Minimum conflict removal in planar layouts by dual matching

Definitions and statement

The conflict graph G of a layer has one vertex for each feature and one edge for each pair of features that lie closer than the minimum same-mask spacing. Each feature goes whole onto one of two masks, labelled 0 and 1. Deleting an edge e stands for removing that conflict at a cost w(e), a positive rational number. Costs add, and w(X) denotes the total weight of an edge set X.

We take G to be connected, without loops or repeated edges, and drawn in the plane without crossings. It has n ≥ 3 vertices, m edges and f faces, the outer face included. Separate components of a layout are coloured independently, so their costs add.

The length ℓ(g) of a face g is the number of steps in the walk round its boundary. An edge with g on both sides counts twice. A face is odd if its length is odd, and T is the set of odd faces. The lengths of all faces sum to 2m, so T has an even number of members.

The dual graph G* has one vertex for each face. Each edge e of G gives a dual edge of the same weight, also called e, which joins the faces on its two sides. It is a loop if these faces coincide. G* is connected, because any two faces can be joined by a curve that avoids the vertices of G. Let d(g,h) be the least weight of a dual path from g to h. This distance is symmetric and obeys the triangle inequality.

A pairing, or perfect matching, of a set S of faces of even size divides S into pairs. Its cost is the sum of d over the pairs. Let μ(S) be the least such cost, with μ(∅) = 0.

A colouring s assigns a mask to every feature. Its conflict set X(s) consists of the edges whose two ends share a mask. Deleting X(s) leaves a graph that two masks can print. Conversely, if deleting a set D leaves a graph with a conflict-free colouring s, then D contains X(s). The least weight to be deleted is therefore

τ = min over s of w(X(s)).   (1)

The result to be derived is

τ = μ(T).   (2)

Route 1: cycles and paths

Step 1. Recognising a conflict set.

Along a walk in G, the colour stays the same across edges of X(s) and changes across all other edges. A closed walk returns to its starting colour, so it takes an even number of steps outside X(s).

Conversely, let X be an edge set such that every cycle has an even number of edges outside X. Choose a spanning tree and give its root colour 0. Colour outwards, keeping the colour across edges of X and changing it across the others. Each edge outside the tree closes a cycle with the tree, and the even count on that cycle makes this edge obey the same rule. Hence X is the conflict set of the colouring just built.

Step 2. From cycles to faces.

Let deg(g) be the number of ends of dual edges of X at face g, with a loop counted twice. The set X is called a T-join if deg(g) is odd on T and even on all other faces, that is, if

ℓ(g) − deg(g) is even for every face g.   (3)

The left side counts the steps outside X on the boundary walk of g. By Step 1, every conflict set satisfies (3).

Now let X satisfy (3), and take any cycle C. By the Jordan curve theorem, C encloses a set of faces. Sum ℓ(g) − deg(g) over them. An edge outside X contributes twice if it lies strictly inside C, once if it lies on C, and not at all otherwise. The sum is even, so C has an even number of edges outside X, and X is a conflict set by Step 1. The conflict sets are thus the same as the T-joins, and τ is the least weight of a T-join.

Step 3. Lower bound.

Take a T-join X and start at an odd face g. Walk in G* along unused edges of X until no unused edge is available. The walk cannot stop at a face of even degree, since on each arrival there an odd number of edge ends has been used. It cannot stop at g, since on each return an even number has been used and deg(g) is odd. It therefore stops at another odd face h, and its weight is at least d(g,h).

Removing the walked edges changes the parity of the degree at g and h and nowhere else. Repeat until no face of odd degree remains. This pairs all of T by walks that share no edge. Leftover edges have non-negative weight, so

w(X) ≥ sum of d over the pairs ≥ μ(T).

Step 4. Upper bound.

Take a least-cost pairing of T and a shortest dual path for each pair. Let X contain the edges that lie on an odd number of these paths. Each path contributes odd degree at its two ends and even degree elsewhere, and cancelling repeated edges two at a time preserves these parities. Hence X is a T-join. Cancellation cannot add weight, so τ ≤ w(X) ≤ μ(T). With Step 3 this proves (2).

Route 2: rank counting and a potential

Step 1. A linear system.

Write colourings, edge sets and face sets as vectors of zeros and ones, added modulo 2. Weights remain ordinary numbers. Let A be the m × n matrix whose row e has ones at the two ends of e. The entry (As)(e) is 1 when those ends have different colours. With 𝟏 the all-ones edge vector, the conflict vector is

x = 𝟏 + As.   (4)

Let B be the f × m matrix whose entry (g,e) counts, modulo 2, the occurrences of e on the boundary walk of g. Column e has ones at the two faces beside e, or is zero if they coincide. Each visit of a boundary walk to a vertex uses two edge ends, so BA = 0. Also B𝟏 = t, where t is the vector with ones on T. Every conflict vector therefore satisfies

Bx = t.   (5)

Step 2. Counting dimensions.

As = 0 means that s is equal at the two ends of every edge. Since G is connected, s is constant, and rank A = n − 1. In the same way, a face vector annihilated by the transpose of B is equal on the two sides of every edge. Since G* is connected, it is constant, and rank B = f − 1. Euler's formula n − m + f = 2 gives

dim ker B = m − f + 1 = n − 1 = rank A.   (6)

The image of A lies in the kernel of B and has the same dimension, so the two spaces coincide. The solutions of (5) form the set 𝟏 + ker B, so each has the form (4). Each comes from two colourings, which differ by exchanging the masks. Thus τ is the least weight of a solution of (5).

Step 3. One edge raises μ by at most its weight.

For a face set S of even size, let S⊕e be the set obtained by adding column e of B. If e separates distinct faces g and h, this reverses the membership of both in S. Otherwise S is unchanged. We claim

μ(S⊕e) ≤ μ(S) + w(e).   (7)

The claim is immediate when S is unchanged. Otherwise take a least-cost pairing of S, mark partners with a prime, and note that d(g,h) ≤ w(e).

• If neither face is in S, add the pair (g,h).
• If one is in S, say g, replace (g,g′) by (h,g′).
• If both are in S and are partners, drop their pair.
• If both are in S with other partners, replace (g,g′) and (h,h′) by (g′,h′).

Each case yields a pairing of S⊕e. By the triangle inequality its cost exceeds μ(S) by at most d(g,h), which proves (7).

Now start from ∅ and apply, one at a time, the edges of any solution x of (5). The final set is T. Adding the inequalities (7) gives μ(T) ≤ w(x), and hence μ(T) ≤ τ.

Step 4. Some edge lowers μ by its full weight.

Let S be non-empty, and take a pair (g,g′) from a least-cost pairing. Let e be the first edge of a shortest path from g to g′, and let it lead to h. Then d(h,g′) = d(g,g′) − w(e).

• If h = g′, drop the pair.
• If h is outside S, replace (g,g′) by (h,g′).
• If h is in S with another partner h′, replace both pairs by (g′,h′), whose cost is at most d(g′,h) + d(h,h′).

In each case

μ(S⊕e) ≤ μ(S) − w(e).   (8)

Apply this move repeatedly, starting from T. The potential μ falls strictly and there are finitely many face sets, so the process ends at ∅. By (8), the weights of the edges used total at most μ(T). Their sum modulo 2 solves (5) and weighs no more than this total. Hence τ ≤ μ(T), which proves (2) a second time.

Running time

Let k be the number of odd faces. Tracing the faces of the drawing takes O(m) operations. Dijkstra's algorithm, run from each odd face, gives the distances and paths in O(km log m) operations. The weighted blossom algorithm finds a least-cost pairing in O(k³). Combining the paths and colouring along a spanning tree takes O(km + n).

For a simple connected plane graph with n ≥ 3, Euler's formula gives m ≤ 3n − 6 and k ≤ f ≤ 2n − 4. The optimum and its mask assignment are therefore found in O(n³) arithmetic operations, which is polynomial time.

A metal layer with two odd faces

Consider a model layer with two parallel tracks. One carries segments u₁, u₂, u₃, and the other carries segments v₁, v₂, v₃ directly opposite. Bars L and R run across both tracks beyond their left and right ends. We assume a segment length of 60 nm, a gap of 20 nm between all facing edges, and a minimum same-mask spacing of 25 nm.

Facing features then conflict. Diagonal neighbours are 28.3 nm apart and the remaining pairs at least 100 nm, so neither kind conflicts. The graph has three side edges u₁v₁, u₂v₂, u₃v₃, each of weight wₛ. It also has eight tip edges, each of weight wₜ, forming the ring L, u₁, u₂, u₃, R, v₃, v₂, v₁.

The inner faces F₁, F₂, F₃, F₄, from left to right, have lengths 3, 4, 4, 3. The outer face F₀ has length 8. Thus T = {F₁, F₄}, and the three side edges separate the two odd faces.

In G*, the side edges form the chain F₁, F₂, F₃, F₄, and each inner face is joined to F₀ by two tip edges. A path from F₁ to F₄ either follows the chain or passes through F₀, which takes at least two tip edges. Equation (2) gives

τ = min(3wₛ, 2wₜ).   (9)

With assumed weights wₛ = 2 and wₜ = 5, the chain costs 6 and the outer path 10, so the model has τ = 6. Deleting the three side edges leaves the even ring. Mask 0 receives L, u₂, v₂, R, and mask 1 receives u₁, v₁, u₃, v₃. In Route 2 the descent passes through {F₁,F₄}, {F₂,F₄}, {F₃,F₄} and ∅, with potentials 6, 4, 2 and 0.

If the assumed tip weight is instead 2, the path through the outer face is cheaper and τ = 4. One tip edge is then deleted at each bar.

The tip weight wₜ decides which conflicts are removed, as the plot of τ against wₜ at fixed wₛ = 2 shows. Below wₜ = 3wₛ/2 = 3, the path through the outer face is cheaper and τ rises as 2wₜ. Above this value the three side edges are deleted instead, and τ stays at 3wₛ = 6.

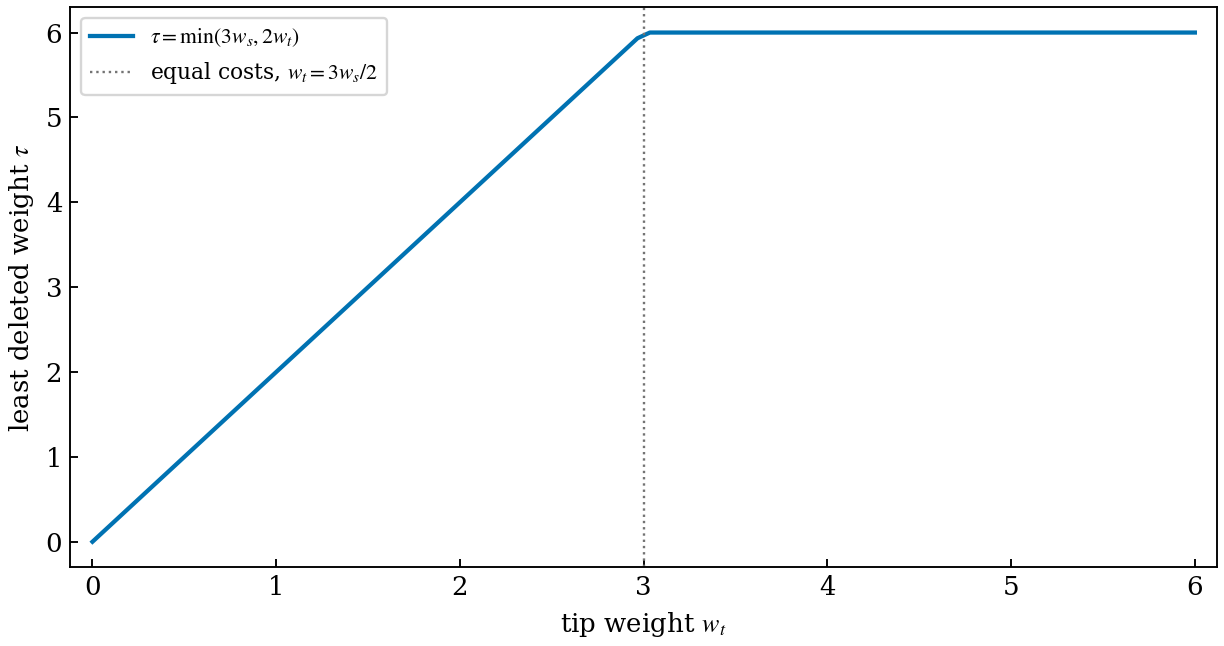

To compare (9) with all 2⁸ colourings, give each colouring a factor y for every side conflict and z for every tip conflict, and call the sum Z. Once the side conflicts are chosen, (5) fixes the parity of the two tip edges of each inner face. They contribute 2z if odd and 1 + z² if even. Summing over the eight choices of side conflicts, with two colourings per solution, gives

Z = 2[y³(1 + z²)⁴ + 4z²(1 + z²)²(1 + 2y + 3y²) + 16yz⁴].   (10)

Every monomial in (10) is a multiple of y³ or of z², and both occur. The least conflict weight is therefore the one in (9).

What each route assumes

Both routes assume two masks, undivided features, additive edge costs and a connected drawing without crossings whose outer face is counted. Both start from (1) and use the distances of G*.

Route 1 takes its topological input from the Jordan curve theorem, which turns the parity condition on faces into one on all cycles. It uses the connectedness of G to build a spanning tree. Its bounds discard leftover or repeated edges, which requires non-negative weights, so this route also covers edges of zero weight.

Route 2 takes its topological input from Euler's formula, which makes the two dimensions in (6) equal. It uses the connectedness of G and G* to find the ranks, and the triangle inequality to compare pairings. It uses strictly positive weights to make the descent end.

In both routes the lower bound μ(T) ≤ τ follows from closed boundary walks and non-negative weights. Planarity enters in showing that an edge set with the right face parities comes from a colouring. A 3 × 3 periodic square grid drawn on a torus shows that this premise is needed. All its faces have length 4, so μ(T) = 0, yet each row is a cycle of length 3, so τ > 0.